# Room for a third electron at a proton

Let $N$ electrons be bound to a nucleus of charge $Z$, with energy no higher than after losing one. Weighting one electron's equation by $g(r)$, with $r$ its distance from the nucleus, gives $Z\langle g/r\rangle=A_g+K_g+W_g$, where $A_g,K_g\ge0$. At $R=\infty$, $W_g=\frac{N-1}{2}\left\langle\frac{r_1+r_2}{r_{12}}\right\rangle$. The bars come from a nonrelativistic variational calculation with a fixed nucleus.

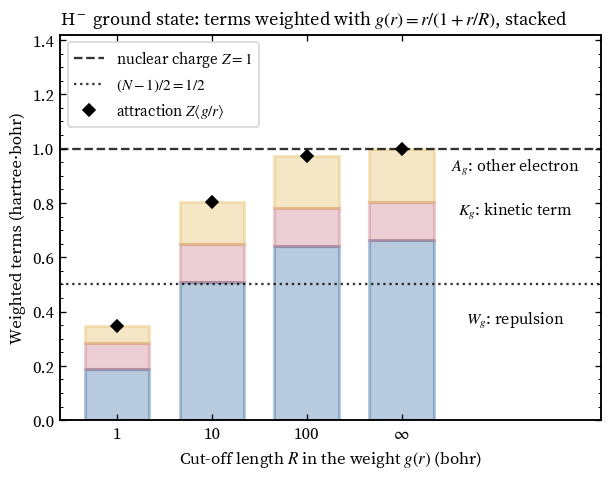

## Exercise

1. At which drawn $R$ does repulsion alone first pass the dotted line?
2. At $R=\infty$, find the mean of $(r_1+r_2)/r_{12}$. Then divide the space between the horizontal lines among the three terms.
3. Move the dotted line for $N=3$. Can H$^{2-}$ be bound?

## Solution

1. At $R=10$ bohr, where the blue block just clears the line.

2. The blue block ends near 0.66, so the mean is $2\times0.66=1.32$. The triangle inequality requires more than 1, which puts the blue top above the dotted line. The space holds 0.16 of blue, 0.14 of pink and 0.20 of yellow, together 0.50.

3. The dotted line moves to $(3-1)/2=1$, onto the dashed one. Blue alone would have to end above 1, yet the whole stack must end at 1. No non-negative pink or yellow block can repair that, so H$^{2-}$ is unbound in this model.